## Dipole scattering with fixed orientation and with a four-state rotor

An electron scatters from a point dipole of moment $\mathbf D = D\,\mathbf n$, where $\mathbf n$ is a unit vector. Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), so $D$ is measured in $ea_0$. The interaction is

$$V(\mathbf r)=-\frac{\mathbf D\cdot\mathbf r}{r^3}.$$

All cross sections are taken in the first Born approximation. The electron goes from wave vector $\mathbf k$ to $\mathbf k'$, with $\mathbf K=\mathbf k-\mathbf k'$ and scattering angle $\theta$.

### General statement: fixed orientation

The amplitude is $f=-\frac{1}{2\pi}\int e^{i\mathbf K\cdot\mathbf r}\,V\,d^3r$. By symmetry about $\mathbf K$, only the component of $\mathbf r/r^3$ along $\hat{\mathbf K}$ contributes. With $u=\hat{\mathbf K}\cdot\hat{\mathbf r}$, and with the angles integrated first,

$$\int e^{i\mathbf K\cdot\mathbf r}\,\frac{u}{r^2}\,d^3r
=2\pi i\int_0^\infty dr\int_{-1}^{1}u\sin(Kru)\,du
=\frac{4\pi i}{K}.$$

The last step uses $\frac12\int_{-1}^{1}u\sin(xu)\,du=\frac{d}{dx}\left(-\frac{\sin x}{x}\right)$, whose integral over $x$ from $0$ to $\infty$ is 1. Hence

$$f=\frac{2i\,D\,\mathbf n\cdot\hat{\mathbf K}}{K}.$$

With the orientation held fixed during the collision, $k'=k$ and $K=2k\sin(\theta/2)$. An isotropic average over orientations gives $\langle(\mathbf n\cdot\hat{\mathbf K})^2\rangle=\frac13$, so

$$\frac{d\sigma}{d\Omega}=\frac{4D^2}{3K^2}=\frac{D^2}{3k^2\sin^2(\theta/2)}.$$

The cross section for scattering through angles larger than $\theta_0$ is

$$\sigma(\theta>\theta_0)=\frac{8\pi D^2}{3k^2}\,\ln\frac{1}{\sin(\theta_0/2)},$$

which diverges logarithmically as $\theta_0\to0$. The momentum-transfer cross section contains the weight $1-\cos\theta=2\sin^2(\theta/2)$. This cancels the singular denominator and leaves the Altshuler result

$$\sigma_A=\frac{8\pi D^2}{3k^2}.$$

### The smallest rotor

Now let the dipole be a rigid linear rotor with four states: the ground state $|0\rangle$ with $j=0$, and the three states with $j=1$, at an energy $\Delta E$ above it. In the Cartesian basis their wave functions relative to the constant ground-state function are $\sqrt3\,n_a$, with $a=x,y,z$. Therefore

$$\langle a|n_b|0\rangle=\sqrt3\,\langle n_an_b\rangle=\frac{\delta_{ab}}{\sqrt3},
\qquad
\sum_a\left|\langle a|\mathbf n\cdot\hat{\mathbf K}|0\rangle\right|^2=\frac13 .$$

The function $\mathbf n\cdot\hat{\mathbf K}$ applied to $|0\rangle$ lies entirely within $j=1$. For a rotor that starts in $|0\rangle$, the four states thus give the same first Born result as the complete set of rotor levels.

The electron energy is $E=k^2/2>\Delta E$, and energy conservation requires $k'^2=k^2-2\Delta E$. Including the flux factor,

$$\frac{d\sigma}{d\Omega}=\frac{k'}{k}\,\frac{4D^2}{3K^2},\qquad K^2=k^2+k'^2-2kk'\cos\theta .$$

Since $K\,dK=kk'\sin\theta\,d\theta$, integration over the azimuth gives $d\sigma=\sigma_A\,dK/K$. The momentum transfer runs from $k-k'$ to $k+k'$, so the integral cross section is

$$\sigma=\sigma_A L,\qquad L=\ln\frac{k+k'}{k-k'} .$$

For the momentum-transfer cross section, the weight is the fractional loss of forward momentum,

$$1-\frac{k'}{k}\cos\theta=\frac{K^2+2\Delta E}{2k^2}.$$

Integrating it with $\sigma_A\,dK/K$ gives

$$\sigma_m=\sigma_A\left[\frac{k'}{k}+\frac{\Delta E}{2E}\,L\right].$$

### Comparison of the two descriptions

The smallest momentum transfer of the rotor is

$$K_{\min}=k-k'=\frac{2\Delta E}{k+k'}\;\longrightarrow\;\frac{\Delta E}{k}\qquad(\Delta E\ll E).$$

If the fixed-orientation cross section is cut off at $K=\Delta E/k$, its integral up to $K=2k$ is $\sigma_A\ln(4E/\Delta E)$. The difference from the rotor result follows from $(k+k')(k-k')=2\Delta E$:

$$\ln\frac{4E}{\Delta E}-L=2\ln\frac{2k}{k+k'} .$$

It vanishes as $\Delta E\to0$. In the same limit $\sigma$ diverges logarithmically, while $\Delta E\,L\to0$ and $\sigma_m\to\sigma_A$. The level spacing therefore sets the size of the integral cross section but drops out of the limiting momentum-transfer cross section.

For numbers, take a model polar process vapour with an assumed dipole moment of 0.6 $ea_0$ and an assumed level spacing of 2 meV. At a temperature of 400 K, choose the collision energy $E=k_BT$, which is 34.5 meV. Then:

- The Altshuler cross section is 3.33 nm².
- The rotor's integral cross section is 14.0 nm².
- The rotor's momentum-transfer cross section is 3.64 nm².
- The minimum momentum transfer $k-k'$ is 0.0280 nm⁻¹, and the estimate $\Delta E/k$ gives 0.0276 nm⁻¹.

Reducing the assumed spacing at the same $E$ separates the two behaviours:

| $\Delta E$ (meV) | $\sigma/\sigma_A=L$ | $\ln(4E/\Delta E)$ | $\sigma_m/\sigma_A-1$ |
|---:|---:|---:|---:|
| 2 | 4.20 | 4.23 | 0.0925 |
| 0.200 | 6.53 | 6.54 | 0.0160 |
| 0.0200 | 8.84 | 8.84 | 0.00227 |

The second column grows down the table, and the last column falls towards zero.

The rotor's integral cross section, the cutoff estimate for it and the rotor's momentum-transfer cross section are compared here, each divided by $\sigma_A$, as functions of the level spacing at the fixed collision energy $E=$ 34.5 meV. Towards small spacings the integral cross section keeps growing and merges with $\ln(4E/\Delta E)$, while the momentum-transfer cross section settles at the Altshuler result. The estimate separates visibly from $L$ only as $\Delta E$ approaches $E$, where both rotor cross sections fall towards zero.

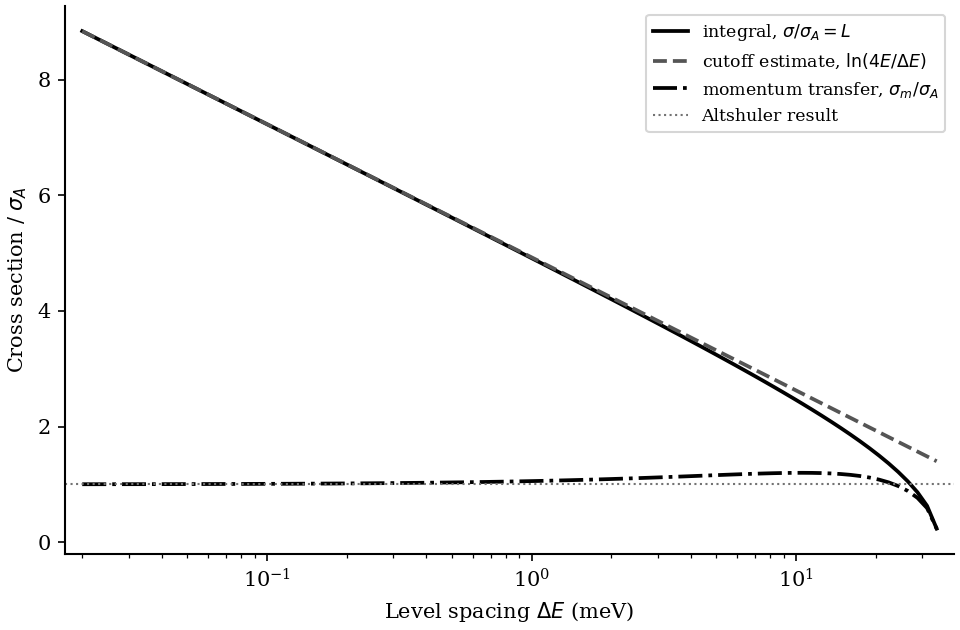

### Other initial levels

The fixed-orientation average also follows for an arbitrary initial level $j$ if its magnetic states are equally populated and rotational energy differences are set to zero. All final states then share the same $K$, and closure gives

$$\frac{1}{2j+1}\sum_m\sum_f\left|\langle f|\mathbf n\cdot\hat{\mathbf K}|jm\rangle\right|^2
=\frac{1}{2j+1}\sum_m\langle jm|(\mathbf n\cdot\hat{\mathbf K})^2|jm\rangle=\frac13 .$$

The last equality holds because $\sum_m|Y_{jm}|^2=(2j+1)/4\pi$ is independent of direction. In this limit $\sigma_A$ does not depend on how the rotor levels are populated.

### Thermal mobility

Set the rotational energy differences to zero and let the molecules, of number density $N$, be at rest. The electrons have a Maxwell distribution $f_0$ at temperature $T$, disturbed to first order by a weak field $\mathbf F$. From here on SI units are used, with $e>0$ and $d=D/(ea_0)$. The collision frequency for momentum transfer is

$$\nu(v)=Nv\,\sigma_A(v),\qquad \sigma_A(v)=\frac{8\pi d^2\hbar^2}{3m_e^2v^2}.$$

The stationary Boltzmann equation gives the disturbance

$$f_1=-\frac{e\,\mathbf F\cdot\mathbf v}{k_BT\,\nu}\,f_0 .$$

The mobility $\mu$, the drift speed divided by the field strength, is therefore

$$\mu=\frac{e}{3k_BT}\left\langle\frac{v^2}{\nu}\right\rangle .$$

Here $v^2/\nu$ is proportional to $v^3$, and the Maxwell average is $\langle v^3\rangle=\frac{4}{\sqrt\pi}\left(\frac{2k_BT}{m_e}\right)^{3/2}$. Substitution yields

$$\mu N=\frac{\sqrt2\,e\,\sqrt{m_ek_BT}}{\pi^{3/2}\,\hbar^2d^2}.$$

For the model vapour at 400 K, $\mu N$ is 7.21 × 10²³ m⁻¹ V⁻¹ s⁻¹. At a density of 10¹⁶ cm⁻³ the mobility is 72.1 m² V⁻¹ s⁻¹. The mobility is finite although the fixed-orientation integral cross section diverges, because small-angle collisions enter with the weight $1-\cos\theta$. Under these premises it scales as $\sqrt T/(N D^2)$.